\section*{Appendix: The narrowest point of a long resist line}

\subsection*{Model}

Let the width of a resist line at position $y$ be
\begin{equation}
W(y)=w+sX(y),
\end{equation}
where $w$ is the mean width, $s$ is the standard deviation of the width (not of a single edge), and $X$ is a stationary Gaussian process with zero mean, unit variance and continuously differentiable sample paths. Its correlation function $\rho(y)=\langle X(0)X(y)\rangle$ is taken to have finite $\lambda=-\rho''(0)>0$ and to satisfy $\rho(y)\ln y\to0$ as $y\to\infty$. We seek the smallest width $W_{\min}$ on $0\le y\le Y$.

The example consists of test lines with $w=16$~nm and total length $Y=1$~mm, treated as one continuous record. We assume $s=0.8$~nm and $\rho(y)=\exp(-y^2/\xi^2)$ with an assumed $\xi=20$~nm. All numerical results belong to this model.

\subsection*{A wrong attempt}

\textbf{The following argument and its answer are wrong.} With $\Phi$ the standard normal distribution function, the width at any given position obeys
\begin{equation}
\Pr[W(y)<w-3s]=\Phi(-3)\equiv p, \tag{W1}\label{eq:w1}
\end{equation}
where $p=0.135$\,\%. The narrowest point is one such position, the argument continues, so
\begin{equation}
\Pr[W_{\min}<w-3s]=p\qquad\text{(wrong)}. \tag{W2}\label{eq:w2}
\end{equation}
The minimum width is therefore quoted, with 99.865\,\% confidence and regardless of length, as
\begin{equation}
w-3s=13.60~\text{nm}\qquad\text{(wrong as a minimum)}. \tag{W3}\label{eq:w3}
\end{equation}

\subsection*{The symptom}

The answer does not contain $Y$. If each of two independent lines stays above $w-3s$ with probability $1-p$, both do so with probability $(1-p)^2$. Yet \eqref{eq:w2}, applied to their total length, gives $1-p$ again.

Counting the dips shows the scale of the trouble. Because $\rho'(0)=0$, the Gaussian variables $X$ and $X'$ at one point are independent, and $X'$ has variance $\lambda$. By Rice's formula, the mean number of downward crossings of the width $w-su$ is
\begin{equation}
N(u)=Y\,\frac{e^{-u^2/2}}{\sqrt{2\pi}}\int_{-\infty}^{0}|v|\,\frac{e^{-v^2/2\lambda}}{\sqrt{2\pi\lambda}}\,dv
=\nu Y e^{-u^2/2},\qquad \nu=\frac{\sqrt{\lambda}}{2\pi}. \label{eq:rice}
\end{equation}
Here $\nu$ is the rate of \emph{downward} crossings of the mean level, half the rate for both directions together. In the example $\lambda=2/\xi^2$, so $\nu=1/(\sqrt2\,\pi\xi)=11.3~\mu\text{m}^{-1}$. The lines fall below their supposed minimum $N(3)=125$ times on average, once every 8.0~$\mu$m.

\subsection*{The faulty line}

Equation~\eqref{eq:w1} is correct; the fault is \eqref{eq:w2}. The narrowest point is selected after the whole line has been inspected, so its width does not follow the distribution at a fixed position. The event $W_{\min}<w-3s$ is the union of the events $W(y)<w-3s$ over all $y$, and $p$ is a lower bound on its probability. What $p$ measures is the expected fraction of the length below the threshold: here $pY=1.35~\mu$m in total, or $pY/N(3)=10.8$~nm per dip.

\subsection*{The mended derivation}

Define the scaled depth of the narrowest point, $U=(w-W_{\min})/s$. We have $U<u$ when the line starts above $w-su$ and never reaches that level. The probability $\Phi(-u)$ of starting below it vanishes for large $u$. Under the stated conditions on $\rho$, the Poisson limit theorem for Gaussian level crossings applies: as $u$ and $Y$ grow with $N(u)$ fixed, the number of crossings becomes Poisson distributed. The probability of none is then
\begin{equation}
\Pr[U<u]\simeq\exp\!\left(-\nu Y e^{-u^2/2}\right). \label{eq:poisson}
\end{equation}
The depth reached once on average, defined by $N(B)=1$, is
\begin{equation}
B=\sqrt{2\ln(\nu Y)}.
\end{equation}
Substituting $u=B+z/B$ in \eqref{eq:rice} gives $N=\exp(-z-z^2/2B^2)$. At fixed $z$ the quadratic term vanishes as $\nu Y\to\infty$, leaving the Gumbel law
\begin{equation}
\Pr[B(U-B)<z]\to\exp(-e^{-z}). \label{eq:gumbel}
\end{equation}
This distribution has mean $\gamma=0.577$ (Euler's constant) and variance $\pi^2/6$. Since $W_{\min}=w-sU$, its mean and standard deviation for large $\nu Y$ are
\begin{equation}
\langle W_{\min}\rangle\simeq w-s\left(B+\frac{\gamma}{B}\right),\qquad
\sigma_{\min}\simeq\frac{\pi s}{\sqrt6\,B}. \label{eq:result}
\end{equation}
As the line gets longer, its narrowest point becomes both narrower and more reproducible.

\subsection*{Size of the error}

In the example $B=4.32$, and \eqref{eq:result} gives a mean minimum of 12.44~nm with a standard deviation of 0.24~nm. Numerical integration of \eqref{eq:poisson}, which keeps the quadratic term, gives 12.45~nm and 0.22~nm. The three-sigma answer \eqref{eq:w3} thus overstates the mean minimum by
\begin{equation}
\Delta=s\left(B+\frac{\gamma}{B}-3\right)=1.16~\text{nm},
\end{equation}
or 4.9 times $\sigma_{\min}$. The mean narrowing at the worst point is $4.45\,s$ instead of $3s$. The error grows with length: for $Y=100$~mm it is 1.91~nm.

To obtain the confidence claimed in the wrong attempt, set \eqref{eq:poisson} equal to $1-p$ and solve for the depth:
\begin{equation}
u_p=\sqrt{2\ln\frac{\nu Y}{-\ln(1-p)}}.
\end{equation}
For $Y=1$~mm this gives $u_p=5.65$. The width that the whole length exceeds with probability 99.865\,\% is therefore $w-su_p=11.48$~nm, which lies 2.12~nm below the three-sigma value.

How narrow does a line get as it is made longer? The plot shows the mean minimum $\langle W_{\min}\rangle$ from \eqref{eq:result} and the width $w-su_p$, which the whole line exceeds with probability $1-p$, against the length $Y$ for $w=16$~nm, $s=0.8$~nm and $\xi=20$~nm. Both fall slowly but steadily with length, so the three-sigma value, fixed at $w-3s=13.60$~nm, overstates the minimum more and more.

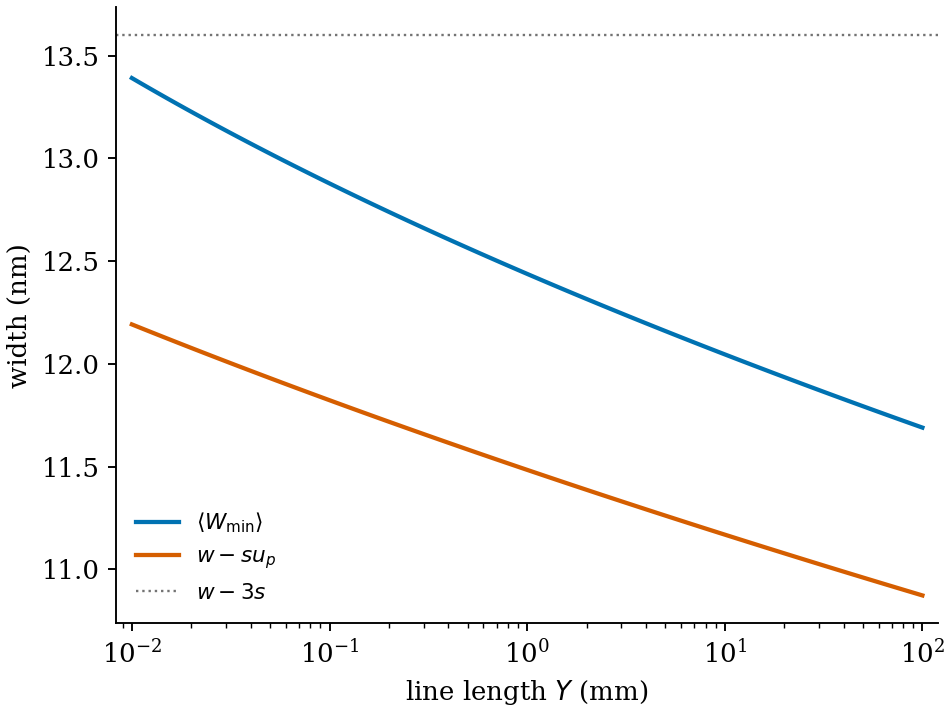

